**Inferring the memory of a random walk from the scatter of its means**

**Model and conventions**

An electron of effective mass m moves along one coordinate x of a model semiconductor quantum dot with confining potential ½mω₀²x². Its trial function is ψ(x) = exp(−x²/4s²), so that ψ² is a Gaussian of variance s². The position x is moved by drift-diffusion steps of length Δt, without an acceptance test:

x′ = x + DΔt ∂(ln ψ²)/∂x + √(2DΔt) χ,  D = ħ/2m.

The χ are independent normal numbers of mean 0 and variance 1. Each run starts in the stationary distribution of this chain and records the local energy E = (Hψ)/ψ at M successive steps. The mean over one run is Ē, and its naive sample variance is S² = Σ(E_i − Ē)²/(M − 1).

**Problem**

The following data are made for the exercise and rounded. Each run has M = 1000 steps of Δt = 7 fs. The effective mass is assumed to be 0.2 electron masses. Two separate sets of 1600 independent runs gave

- first set, average of S² over the runs: A = 0.970 ± 0.018 meV²
- second set, sample variance of the run means Ē: B = 0.0495 ± 0.0022 meV²

The ± values are standard errors and include the rounding. Find the one-step variance σ² of the local energy, its correlation ρ between successive steps, the integrated correlation time τ_int and the width s of the trial function, each with its standard error.

**Step 1: the correlation function**

Since ∂(ln ψ²)/∂x = −x/s², the step reads

x′ = a x + √(2DΔt) χ,  a = 1 − δ,  δ = DΔt/s².

Small steps here means 0 < δ < 1. The stationary distribution is a Gaussian of mean 0 whose variance v obeys v = a²v + 2DΔt, which gives v = s²/(1 − δ/2). Positions k steps apart have covariance v aᵏ.

Applying H to ψ gives

E = ħ²/(4ms²) + c x²,  c = ½mω₀² − ħ²/(8ms⁴).

For jointly Gaussian variables of mean 0, ⟨x₀²x_k²⟩ = v² + 2(v aᵏ)². The covariance of E at distance k is therefore 2c²v²a²ᵏ. With c ≠ 0 this means

σ² = 2c²v²,  ρ_k = ρᵏ,  ρ = a² = (1 − δ)².

**Step 2: the variance of the mean**

The variance of Ē is the sum of all M² covariances divided by M². There are M terms with k = 0 and 2(M − k) terms at each distance k from 1 to M − 1. Hence

var(Ē) = σ²τ_M/M,  τ_M = 1 + 2 Σ (1 − k/M) ρ_k.

For ρ_k = ρᵏ the sum is

τ_M = (1 + ρ)/(1 − ρ) − 2ρ(1 − ρᴹ)/[M(1 − ρ)²].

As M → ∞ at fixed ρ < 1, τ_M tends to τ_int = 1 + 2 Σ ρᵏ = (1 + ρ)/(1 − ρ), the sum now running over all k ≥ 1.

**Step 3: the naive sample variance**

Let μ be the expectation of E. From Σ(E_i − Ē)² = Σ(E_i − μ)² − M(Ē − μ)² it follows that

⟨S²⟩ = (Mσ² − σ²τ_M)/(M − 1) = σ²[1 − (τ_M − 1)/(M − 1)].

To first order in 1/M the bracket is 1 − (τ_int − 1)/M. Positive correlation thus makes S² low on average, because the run mean follows the slow excursions of the walk.

**Step 4: inversion**

The data are set equal to their expectations, A = ⟨S²⟩ and B = var(Ē). Eliminating τ_M gives

σ² = B + (1 − 1/M)A,  τ_M = MB/σ².

The numbers are σ² = 1.019 meV² and τ_M = 48.6.

Every term of τ_M with k ≥ 1 grows with ρ, and τ_M rises from 1 at ρ = 0 to M at ρ = 1. The equation for ρ therefore has one root in this interval:

ρ = 0.9607,  τ_int = 49.8.

Because 0 < δ < 1, the positive square root applies:

δ = 1 − √ρ = 0.0199,  s = √(DΔt/δ) = 10.10 nm.

Taking A for σ² and MB/A for τ_int would have given 51.0, which is larger than the τ_int found above. Two finite-M effects cause this excess. A lies below σ² by the factor 0.952, which raises the estimate, while τ_M lies below τ_int, which lowers it by less.

The correlation time, counted in steps, is plotted against the run length M for ρ fixed at 0.9607, with A and B in the estimate MB/A replaced by their expectations. As the runs grow longer, MB/A approaches τ_int from above and τ_M approaches it from below.

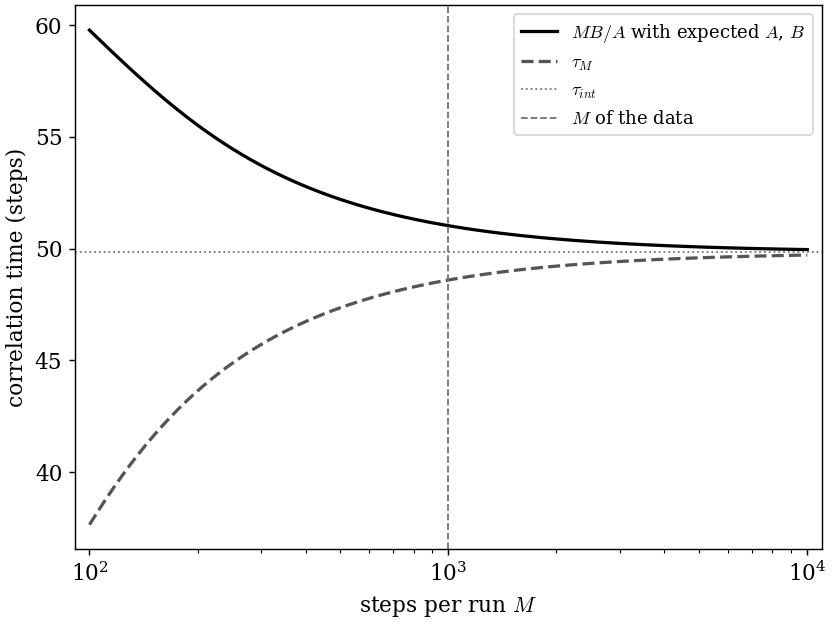

**Step 5: how the errors carry through**

The two sets of runs are independent, so the errors of A and B are uncorrelated. To first order in these errors,

u(σ²)² = u(B)² + (1 − 1/M)² u(A)².

Let g = B/σ² = τ_M/M. Differentiating ln g gives

dτ_M/τ_M = (1 − g)(dB/B − dA/A).

A common relative error in A and B, such as a wrong energy scale, cancels here. For independent errors, with r² = [u(A)/A]² + [u(B)/B]²,

u(τ_M) = τ_M(1 − g) r.

The slope of τ_M with respect to ρ is

τ_M′ = 2 Σ k(1 − k/M)ρᵏ⁻¹,

with k from 1 to M − 1. Thus u(ρ) = u(τ_M)/τ_M′, and u(τ_int) = 2u(ρ)/(1 − ρ)².

For the width, s ∝ δ^(−1/2) and dδ = −dρ/(2√ρ), so that

ds/s = dρ/(4δ√ρ) = K(dB/B − dA/A),  K = τ_M(1 − g)/(4δ√ρ τ_M′).

Here K = 0.483, and u(s) = sKr. The assumed mass and the given time step are held fixed.

**Result**

- σ² = 1.019 ± 0.018 meV²
- ρ = 0.9607 ± 0.0018
- τ_int = 49.8 ± 2.3
- s = 10.10 ± 0.24 nm

The relative error of B is more than twice that of A. Since both enter r with equal weight, B supplies 85 percent of the variance of the inferred s.

**Consequence for one run**

The naive error bar of a run mean, formed with the average S², is √(A/M) = 0.0311 meV. The scatter of the means is √B = 0.222 meV, larger by a factor 7.14. In the variance of its mean, a run of M correlated steps is worth M/τ_M = 20.6 independent samples.

This error bar describes scatter about the mean of the discrete chain. The chain has v > s², so its mean energy differs from the average over ψ² by c(v − s²), and a larger M at fixed Δt leaves that difference unchanged.